## Appendix: Limits and scaling of the AC-to-DC lifetime factor under a power-law stress

### Premises and the general factor

A dielectric accumulates damage at the rate $r=C|V|^n$, with $n>0$ and constant $C$. The rate depends on the instantaneous magnitude of the voltage and on neither its polarity nor its history. Failure occurs when $D(t)=\int_0^t r\,dt'$ first reaches 1. Under a constant voltage this gives

$$t_{DC}(V)=\frac{1}{C|V|^n}.$$

Let the voltage be periodic with period $T$ and peak magnitude $V_p$, and let angle brackets denote the average over one period. Define

$$M_p=\left\langle\left(\frac{|V|}{V_p}\right)^n\right\rangle .$$

Each period adds the damage $TM_p/t_{DC}(V_p)$. The accumulated damage and its period-averaged straight line agree after every whole period, and neither decreases. Both therefore reach 1 within the same period, so that

$$\left|t_{AC}-\frac{t_{DC}(V_p)}{M_p}\right|\le T .$$

For $T/t_{DC}(V_p)\to0$ the conversion factor becomes

$$K_p\equiv\frac{t_{AC}}{t_{DC}(V_p)}=\frac{1}{M_p}.$$

If the waveform has a nominal plateau $V_0$ below its peak, a second factor refers to that plateau:

$$K_0\equiv\frac{t_{AC}}{t_{DC}(V_0)}=\frac1M,\qquad M=\left\langle\left(\frac{|V|}{V_0}\right)^n\right\rangle,\qquad K_p=\left(\frac{V_p}{V_0}\right)^nK_0 .$$

The constant voltage with the same lifetime is $V_{eq}=V_0M^{1/n}$.

### Dimensional analysis

The constant $C$ has the dimension of voltage$^{-n}$ time$^{-1}$. Voltage can therefore be eliminated through the combination $CV_p^n=1/t_{DC}(V_p)$. The remaining dimensionless relation is

$$\frac{t_{AC}}{t_{DC}(V_p)}=\Phi\!\left(\frac{T}{t_{DC}(V_p)},\,n,\,\text{shape}\right),$$

where "shape" means $|V|/V_p$ as a function of $t/T$. The bound above shows that $\Phi\to1/M_p$ when the first argument tends to zero. Two scaling rules follow in this limit. Multiplying the whole waveform by a constant leaves $K_p$ unchanged, and so does stretching the whole waveform in time.

A feature of fixed duration does not stretch with the period. An overshoot lasting $t_o$ occupies the share $f=t_o/T$, so its share grows in proportion to frequency. Frequency then enters through the shape.

### Square pulses and a finite low level

Let the voltage be $V_p$ for a share $d$ of the period and $aV_p$ for the rest, with $0\le a<1$. Then

$$K_p=\frac{1}{d+(1-d)a^n}.$$

For $a=0$ this is $1/d$ for every $n>0$. For $a>0$ there are two regimes. When the high level supplies most of the damage,

$$K_p=\frac1d\left[1-\frac{1-d}{d}a^n+\dots\right].$$

When $d\ll a^n$, expansion in $d$ gives

$$K_p=a^{-n}\left[1-d\,(a^{-n}-1)+\dots\right].$$

The two levels contribute equally at $d=a^n/(1+a^n)$. The low level thus caps the gain from a short duty cycle at $a^{-n}$.

### Full-wave sine

For $|V|=V_p|\sin\theta|$, the substitution $x=\sin^2\theta$ turns the average into a beta function:

$$S_n=\frac2\pi\int_0^{\pi/2}\sin^n\theta\,d\theta=\frac{\Gamma\!\left(\frac{n+1}{2}\right)}{\sqrt\pi\,\Gamma\!\left(\frac n2+1\right)},\qquad K_p=\frac1{S_n}.$$

The sine has the same lifetime as a square pulse of equal peak and duty share $d=S_n$. If one polarity is removed and replaced by zero voltage, the average halves and $K_p$ doubles.

**Small exponent.** Expand $\sin^n\theta=e^{n\ln\sin\theta}$. The averages of $\ln\sin\theta$ and $\ln^2\sin\theta$ over a quarter cycle are $-\ln2$ and $\ln^22+\pi^2/12$, hence

$$S_n=1-n\ln2+\frac{n^2}{2}\left(\ln^22+\frac{\pi^2}{12}\right)+\dots$$

**Large exponent.** Put $\theta=\pi/2+\varphi$ and use $\ln\cos\varphi=-\varphi^2/2-\varphi^4/12-\dots$. The damage comes from a phase window whose width scales as $n^{-1/2}$. Under the Gaussian weight $e^{-n\varphi^2/2}$ the mean of $\varphi^4$ is $3/n^2$, so the quartic term contributes $-n(3/n^2)/12$:

$$S_n=\sqrt{\frac{2}{\pi n}}\left(1-\frac1{4n}+\dots\right),\qquad K_p=\sqrt{\frac{\pi n}{2}}\left(1+\frac1{4n}+\dots\right).$$

The leading forms $1$ and $\sqrt{2/(\pi n)}$ meet at $n=2/\pi$, or 0.637.

A bound follows from the gamma functions, whose product telescopes to $S_nS_{n-1}=2/(\pi n)$ for $n\ge1$. Since $S_n$ decreases with $n$,

$$\sqrt{\frac{2}{\pi(n+1)}}<S_n<\sqrt{\frac{2}{\pi n}} .$$

### Peak shape and finite edges

Let $\phi$ be time measured from a single maximum in units of the repetition period of $|V|$. If $|V|/V_p=1-c|\phi|^b+\dots$ near the maximum, with $b,c>0$, then for large $n$

$$M_p\simeq\int_{-\infty}^{\infty}e^{-nc|\phi|^b}d\phi=2\,\Gamma\!\left(1+\frac1b\right)(cn)^{-1/b}.$$

The sine has $b=2$ and $c=\pi^2/2$, which returns $\sqrt{2/(\pi n)}$. A symmetric triangle has $b=1$ and $c=2$, which gives $1/n$. A flatter top thus has a weaker dependence on $n$.

Linear edges between zero and $V_0$, with a combined time share $e$, add

$$\Delta M=e\int_0^1x^n\,dx=\frac{e}{n+1}$$

to the plateau-referred average. For small $n$ this is $e(1-n+\dots)$, and for large $n$ it is $(e/n)(1-1/n+\dots)$. The edges match a plateau of share $d$ at $n+1=e/d$, which lies at positive $n$ if $e>d$.

### Rectangular overshoot

Let the voltage be $V_0$ for a share $d$, $(1+s)V_0$ for a separate share $f$, and zero otherwise. The total high share is $h=d+f$. With $G=(1+s)^n$,

$$M=d+fG,\qquad K_0=\frac1{d+fG},\qquad K_p=\frac1{f+d/G}.$$

The ratio of overshoot damage to plateau damage is $R=fG/d$. The overshoot dominates when

$$f(1+s)^n>d .$$

Solving $R=1$ for one parameter at a time, with $d$ and $f$ fixed in the first two cases and $h$ fixed in the third, gives the crossovers

$$n^*=\frac{\ln(d/f)}{\ln(1+s)},\qquad s^*=\left(\frac df\right)^{1/n}-1,\qquad f^*=\frac{h}{1+G}.$$

The first two are positive for $d>f$. On either side of the crossover,

$$K_0=\frac1d(1-R+\dots)\quad(R\ll1),\qquad K_0=\frac1{fG}\left(1-\frac1R+\dots\right)\quad(R\gg1).$$

For $R\to\infty$ at fixed $f$ the peak-referred factor tends to $1/f$: the overshoot has become a square pulse of duty share $f$.

**Size of the overshoot.** For $ns\ll1$ and fixed $h$,

$$M=h+fns+\tfrac12fn(n-1)s^2+\dots,\qquad K_0=\frac1h\left(1-\frac{fns}{h}+\dots\right).$$

For large $n$ and small $s$, $G=\exp(ns-ns^2/2+\dots)$. Replacing $G$ by $e^{ns}$ therefore requires $ns^2\ll2$, a stronger condition than $s\ll1$ when $n$ is large.

**Loss of the duty-cycle gain.** The waveform ages faster than constant $V_0$ when $M>1$. At fixed $h<1$ this happens for

$$f>f_1=\frac{1-h}{G-1}.$$

**Frequency.** For an overshoot of fixed duration $t_o$ and fixed $h$, the condition $f>f^*$ becomes $T<T^*=t_o(1+G)/h$.

**Sensitivity.** With $w=R/(1+R)$, the overshoot's part of the damage,

$$\frac{\partial\ln K_0}{\partial n}=-w\ln(1+s),\qquad \frac{\partial\ln K_0}{\partial s}=-\frac{nw}{1+s},$$

where $d$, $f$ and $t_{DC}(V_0)$ are held fixed.

**Equivalent voltage.** For $n\to\infty$ at fixed $s>0$ and $f>0$, $V_{eq}\simeq(1+s)V_0f^{1/n}$. It approaches the peak with a relative deficit $\ln(1/f)/n$ to leading order.

### Decaying ringing

Ringing swings below the plateau as well as above it. Take the high-state waveform

$$\frac{V}{V_0}=1+s\,e^{-t/\tau}\cos\omega t,\qquad 0<s<1,$$

with $t=0$ at the first peak and a high time long enough for the ringing to decay. In units of the plateau damage rate, the ringing adds the time $\tau J$ per period, where

$$J=\int_0^\infty\left[\left(1+s\,e^{-u}\cos\omega\tau u\right)^n-1\right]du,\qquad M=h+\frac{\tau}{T}J .$$

For $\omega\tau\to\infty$ the oscillating factor may be averaged over its phase at fixed $u$. To find the correction, write the oscillating part of the integrand as $\sum_{l\ge1}c_l(u)\cos(l\omega\tau u)$. Two integrations by parts give $-\sum_l c_l'(0)/(l\omega\tau)^2$, so the departure scales as $(\omega\tau)^{-2}$.

In the phase-averaged limit, odd powers of the cosine vanish. For integer $n\ge2$ the binomial theorem gives

$$J=\sum_{k=1}^{\lfloor n/2\rfloor}\binom n{2k}\binom{2k}{k}\frac{s^{2k}}{4^k\,2k}.$$

**Weak ringing.** The first two terms are

$$J=\frac{n(n-1)s^2}{8}\left[1+\frac{(n-2)(n-3)s^2}{32}+\dots\right].$$

The linear term has cancelled between upward and downward swings. The second term equals the first at $(n-2)(n-3)s^2=32$, which for large $n$ means $ns\simeq4\sqrt2$.

**Strong ringing.** Let $\rho=s/(1+s)$, $m=n\rho$ and $y=1-e^{-u}\cos\theta$. Then $(1+se^{-u}\cos\theta)^n=G(1-\rho y)^n$, whose logarithm is $\ln G-my-m\rho y^2/2-\dots$. Near the first peak,

$$y=u+\frac{\theta^2}2-\frac{u^2}2-\frac{u\theta^2}2-\frac{\theta^4}{24}+\dots$$

The leading weight $e^{-m(u+\theta^2/2)}$ gives means $1/m$ for $u$ and $\theta^2$, $2/m^2$ for $u^2$, and $3/m^2$ for $\theta^4$. The corrections to $y$ contribute $13/(8m)$, and the term in $\rho y^2$ contributes $-15\rho/(8m)$. Thus, for $n\to\infty$ at fixed $s$,

$$J=\frac{G}{m\sqrt{2\pi m}}\left[1+\frac{13-15\rho}{8m}+\dots\right].$$

One factor $1/m$ comes from the decay of the envelope, and the factor $1/\sqrt{2\pi m}$ from the narrow phase window at each crest.

A rectangular overshoot of the same height and effect, at the same $h$, has the share

$$f_{eq}=\frac{\tau}{T}\frac{J}{G-1}.$$

Ringing about zero volts after the falling edge, with the same relative amplitude $s$, contributes at most $s^n$ times its time share.

### Numbers for an I/O driver

The model driver places its output voltage across a gate oxide. Its overshoot is $s=$ 0.1. The following values are assumed: exponent $n=$ 40, plateau $V_0=$ 3.3 V, period $T=$ 10 ns, high share $h=$ 0.5 and rectangular overshoot share $f=$ 0.02. The plateau share is then $d=$ 0.480, and the overshoot lasts 0.200 ns.

The damage rate during the overshoot is $G=$ 45.3 times the plateau rate. The approximation $e^{ns}$ would be too large by the factor 1.21. The damage ratio is $R=$ 1.89, so the overshoot dominates. The crossovers are:

| Quantity | Value at crossover |
|---|---|
| Exponent $n^*$ | 33.3 |
| Overshoot $s^*$ | 0.0827 |
| Share $f^*$ at fixed $h$ | 0.0108 |
| Share $f_1$ at which $K_0=1$ | 0.0113 |
| Period $T^*$ at fixed overshoot duration | 18.5 ns |

The average is $M=$ 1.39, hence $K_0=$ 0.722 and $K_p=$ 32.7. Without overshoot, the same high share would give $K_0=$ 2.00. The overshoot has therefore removed the whole duty-cycle gain relative to constant $V_0$. The equivalent constant voltage is 3.327 V. The sensitivities are $\partial\ln K_0/\partial n=$ −0.0623 and $\partial\ln K_0/\partial s=$ −23.8. Linear edges with an assumed combined share of 0.05 would add 0.00122 to $M$.

The next table varies the assumed exponent at fixed $s$, $d$ and $f$. Its second and third columns refer to a full-wave sine, the others to the rectangular overshoot.

| $n$ | $1/S_n$ | $\sqrt{\pi n/2}$ | $R$ | $K_0$ | $K_p$ |
|---|---|---|---|---|---|
| 10 | 4.06 | 3.96 | 0.108 | 1.88 | 4.88 |
| 20 | 5.68 | 5.60 | 0.280 | 1.63 | 10.9 |
| 40 | 7.98 | 7.93 | 1.89 | 0.722 | 32.7 |
| 80 | 11.2 | 11.2 | 85.4 | 0.0241 | 49.4 |

Now replace the rectangle by decaying ringing with the same first peak and an assumed decay time $\tau=$ 0.5 ns. The phase-averaged sum gives $J=$ 3.04. For an assumed $\omega\tau=$ 20, direct integration of the oscillating waveform gives 3.20. The relative correction is 0.439 in the weak-ringing expansion and 0.400 in the strong-ringing expansion. Both exceed one third, so the driver lies between the two regimes and the full sum is used.

With the phase-averaged $J$, the average is $M=$ 0.652 and the factor is $K_0=$ 1.53. The equivalent rectangular share is $f_{eq}=$ 0.00343, corresponding to a duration of 0.0343 ns. This is below $f_1$, so the ringing waveform retains part of its duty-cycle gain, whereas the assumed rectangular overshoot of equal height does not. The peak voltage alone therefore does not fix the conversion factor: the time spent near the peak, weighted by $(V/V_0)^n$, decides on which side of $K_0=1$ the driver lies.

Replacing the rectangular overshoot by decaying ringing with the same first peak changes $K_0$ as plotted here against $s$, with $n=$ 40, $h=$ 0.5, $f=$ 0.02 and $\tau/T=$ 0.05 held fixed and $J$ phase-averaged. Both curves start near $1/h$, but the rectangular overshoot crosses $K_0=1$ at a smaller $s$ than the ringing does. The driver's overshoot lies between the two crossings.

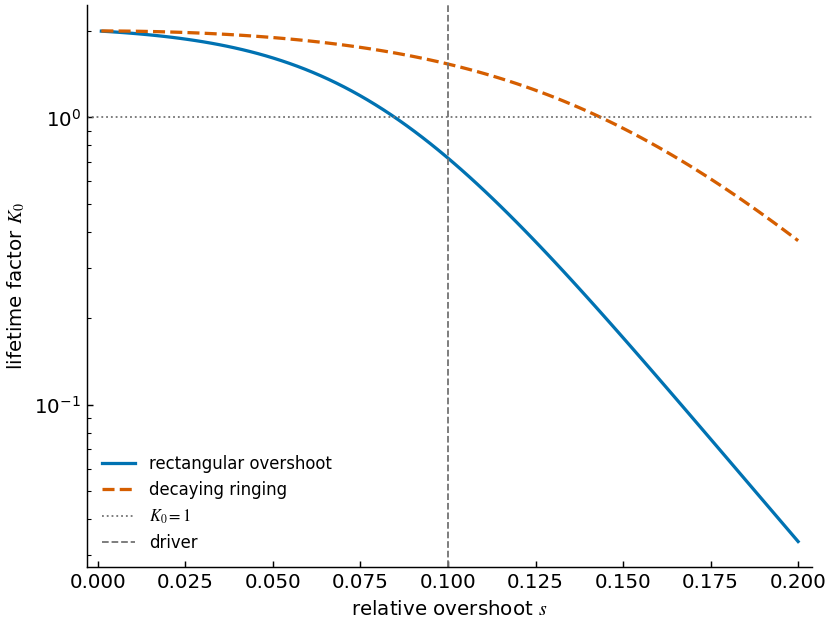

